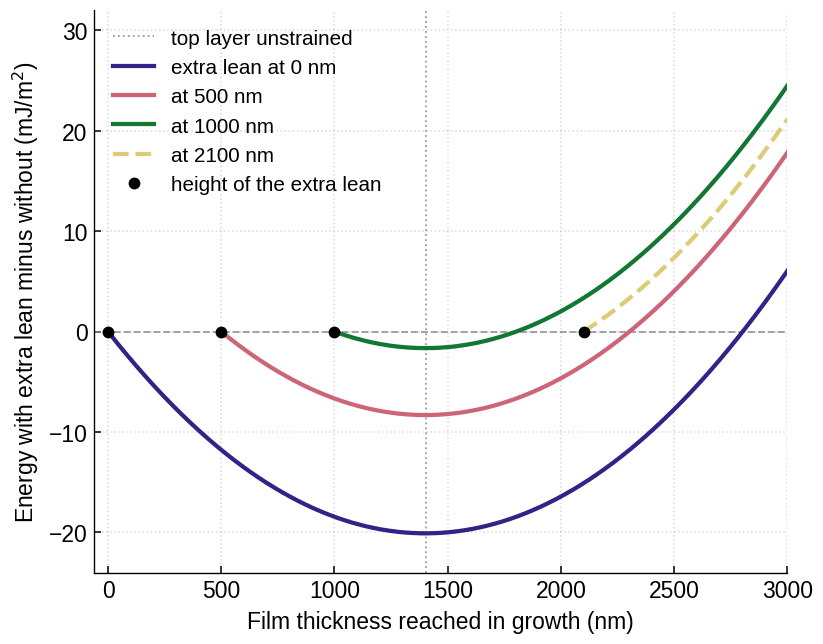

Follow one small sideways step, added at 500 nm to the leaning threading dislocations of a compressed GaN film. It stretches every layer grown above it by an extra $d=10^{-5}$. Its familiar neighbour is a misfit segment beneath a uniformly compressed film, where each new layer saves the same elastic energy and the total falls along a straight line.

The salmon curve sets out that way. Its first layers carry a strain $e=-0.193$ percent, and growth by $\mathrm{d}h$ changes the energy by $2Med\,\mathrm{d}h$, with biaxial modulus $M=479$ GPa. Had the strain stayed there, the saving at the dotted line would be about 17 mJ/m². Compare the salmon minimum: the ratio is that of a triangle to its enclosing rectangle, because the steady 15° lean in this model brings the strain linearly to zero.

The rule for each layer carries over; the permanence of the gain does not. Past the dotted line, the buried step stretches layers already in tension. Follow salmon and green back to zero: the step made later exhausts its gain first. Each return takes as much growth as the descent did, so a step can turn from saving to cost without moving. This balance counts laterally averaged elastic energy, without the dislocations' own line energy.